APPENDIX. VARIANCE OF A STEP-AVERAGED TRACE FEATURE UNDER AUTOCORRELATION

Conventions. A tool signal is sampled at equal intervals Δ during one process step, giving x(1), x(2), …, x(n). The trace feature passed to the soft sensor is the step average m = [x(1) + … + x(n)]/n. The signal is a stationary first-order autoregressive process, AR(1), with mean μ, variance s² > 0 and lag-one correlation φ, where −1 < φ < 1. Means, variances and covariances are taken over realisations of the noise at fixed μ. The symbol φ^0 means 1, and Σ(k=a…b) is a sum over integers k from a to b, equal to zero if b < a.

PROBLEM 1. Covariance of two samples

The deviation y(t) = x(t) − μ obeys

y(t) = φ y(t−1) + e(t),

where the shocks e(t) have mean zero and variance q, and are uncorrelated with each other and with all earlier y. Find q and the covariance C(k) of y(t) and y(t−k).

Solution. Square the recursion and take the mean. The cross term vanishes because e(t) is uncorrelated with y(t−1), and stationarity gives y(t) and y(t−1) the same variance. Hence s² = φ² s² + q, or

q = (1 − φ²) s².

Now multiply the recursion by y(t−k) with k ≥ 1 and take the mean. The shock term vanishes again, which leaves C(k) = φ C(k−1). Starting from C(0) = s² and using the symmetry C(−k) = C(k), we obtain

C(k) = s² φ^|k|.   (1)

PROBLEM 2. From a double sum to a single sum

Express the variance of m through the covariances (1).

Solution. The variance of a sum is the sum of all pairwise covariances, so

Var(m) = (1/n²) Σ(i=1…n) Σ(j=1…n) C(i−j).

The n pairs with i = j contribute n s². For each k from 1 to n−1 there are n−k pairs with i−j = k and as many with i−j = −k. Together they contribute 2(n−k) s² φ^k. Therefore

Var(m) = (s²/n) [1 + (2/n) S],   S = Σ(k=1…n−1) (n−k) φ^k.   (2)

For φ = 0 the sum S vanishes and the variance is s²/n, the result for uncorrelated samples.

PROBLEM 3. The variance at finite n

Evaluate S and obtain Var(m) in closed form.

Solution. The weight n−k counts the integers r with k ≤ r ≤ n−1. The sum can therefore be written as nested geometric sums:

S = Σ(r=1…n−1) Σ(k=1…r) φ^k = Σ(r=1…n−1) φ(1 − φ^r)/(1 − φ).

Summing over r gives

S = [φ/(1 − φ)] [n − 1 − (φ − φ^n)/(1 − φ)].

Since 1 + (φ − φ^n)/(1 − φ) = (1 − φ^n)/(1 − φ), this becomes

S = nφ/(1 − φ) − φ(1 − φ^n)/(1 − φ)².

Insert S into (2) and use 1 + 2φ/(1 − φ) = (1 + φ)/(1 − φ):

Var(m) = (s²/n) [ (1 + φ)/(1 − φ) − 2φ(1 − φ^n)/(n(1 − φ)²) ].   (3)

Two cases check the expression. For n = 1 the bracket is (1 + φ − 2φ)/(1 − φ) = 1, so Var(m) = s². For n = 2 it is 1 + φ, in agreement with the direct result (2s² + 2φs²)/4 = s²(1 + φ)/2.

PROBLEM 4. Long steps and the effective sample count

Find the leading form of (3) for large n at fixed φ. Define the effective sample count n_eff as the number of uncorrelated samples of variance s² whose mean has the variance Var(m). Give its leading form, and bound the relative error of the leading variance for φ > 0.

Solution. Because |φ| < 1, the factor 1 − φ^n stays bounded, and the second term in the bracket of (3) tends to zero as 1/n. Thus, for large n,

Var(m) ≈ V∞ = (s²/n) (1 + φ)/(1 − φ).   (4)

The definition s²/n_eff = Var(m) gives n_eff = s²/Var(m), and so

n_eff ≈ n (1 − φ)/(1 + φ).   (5)

Positive correlation lowers this leading count below n, and negative correlation raises it above n.

To bound the error, factor V∞ out of (3):

Var(m) = V∞ (1 − δ),   δ = 2φ(1 − φ^n)/(n(1 − φ²)).   (6)

For 0 < φ < 1 we have 0 < δ < 2φ/(n(1 − φ²)). The leading form (4) then overstates the variance, and (5) understates the effective count. A tolerance η on δ is met if

n ≥ 2φ/(η(1 − φ²)).   (7)

PROBLEM 5. Faster sampling of a step of fixed length

Let the deviation be a continuous-time signal with covariance s² exp(−|u|/τ) at time separation u, read instantaneously at intervals Δ. The step length T = nΔ is fixed. Find the variance of the step average as Δ → 0, and show that it is a lower bound for every Δ > 0 that divides T into a whole number of intervals.

Solution. Samples k intervals apart have covariance s² φ^|k| with φ = exp(−Δ/τ). Equation (3) rests on this covariance and therefore applies. Put z = Δ/(2τ). Then

(1 + φ)/(1 − φ) = coth z,   φ/(1 − φ)² = 1/(4 sinh² z),   φ^n = exp(−T/τ).

With n = T/Δ and Δ = 2τz, equation (3) becomes

Var(m) = (2s²τ/T) [ z coth z − (τ/T)(1 − exp(−T/τ)) z²/sinh² z ].   (8)

As z → 0, both z coth z and z²/sinh² z tend to 1. The limit is

V₀ = (2s²τ/T) [ 1 − (τ/T)(1 − exp(−T/τ)) ].   (9)

For z > 0, tanh z < z gives z coth z > 1, while sinh z > z gives z²/sinh² z < 1. The first term in (8) is thus larger than its limit and the subtracted term is smaller, so Var(m) > V₀. Adding samples within a fixed step cannot bring the variance below V₀. For T much longer than τ, the bracket in (9) tends to 1 and the corresponding effective count tends to T/(2τ), which contains no sampling interval.

PROBLEM 6. The SiF emission line in a silicon etch

The intensity of the SiF line at 440 nm is recorded every 0.5 s during a silicon etch step, giving n = 120 samples over 60 s. The step average feeds a linear soft sensor for etch depth, D = D₀ + b m. The model trace is a stationary AR(1) signal with an assumed standard deviation s = 100 counts and an assumed lag-one correlation φ = 0.8. The assumed sensor gain is b = 0.02 nm per count, and D₀ and b are fixed.

(a) Find the effective sample count and the standard error of m.
(b) Find the resulting standard error of the predicted depth.
(c) Find the effect of sampling five times faster over the same step.
(d) Find a number of samples, at the original interval, that brings the standard error of m below 20 counts.

Solution.

(a) The leading form (5) gives n_eff ≈ 13.3. Condition (7) with a tolerance of 5 % requires n ≥ 88.9, which the trace satisfies. The finite-n expression (3) gives

n_eff = 13.8,   √Var(m) = 26.9 counts,

with δ = 0.037. The leading form (4) gives a standard error of 27.4 counts. Treating the samples as uncorrelated would give s/√n = 9.13 counts, which is too small by a factor of 2.94.

(b) Since D is linear in m, its standard error from trace noise is |b| √Var(m) = 0.537 nm. The uncorrelated formula would give 0.183 nm.

(c) Assume further that the trace has the exponential covariance of Problem 5. Its correlation time is then

τ = −Δ/ln φ = 2.24 s.

Sampling five times faster gives 600 samples, but raises the lag-one correlation to φ^(1/5) = 0.956. Equation (3) then gives a standard error of 26.82 counts, compared with 26.87 counts at the original interval. The variance falls by 0.43 %. The lower bound from (9) is √V₀ = 26.81 counts. In this model, the fivefold increase in data leaves the depth prediction almost as uncertain as before.

Against the uncorrelated estimate s/√n, the figure sets the standard error from (3) as the number of samples n in the step varies, with T = 60 s, τ = 2.24 s and s = 100 counts held fixed. The two nearly coincide for the sparsest sampling shown. As n grows, the uncorrelated estimate keeps falling, while the standard error from (3) levels off at √V₀.

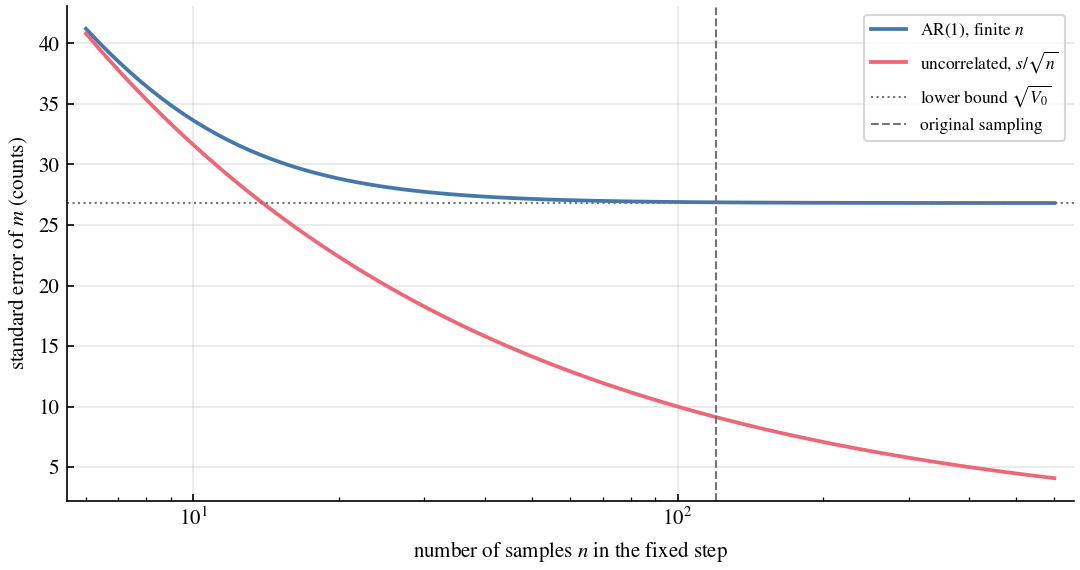

(d) Write g for the target standard error. Since φ > 0, the leading form (4) overstates the variance, so it is sufficient to require V∞ ≤ g²:

n ≥ (s²/g²) (1 + φ)/(1 − φ) = 225.

At the original interval this is an averaging window of 112.5 s, throughout which the signal must remain stationary. The uncorrelated formula would ask for s²/g² = 25 samples. The ratio of the two requirements is (1 + φ)/(1 − φ) = 9, the same factor that reduces the effective sample count in (5).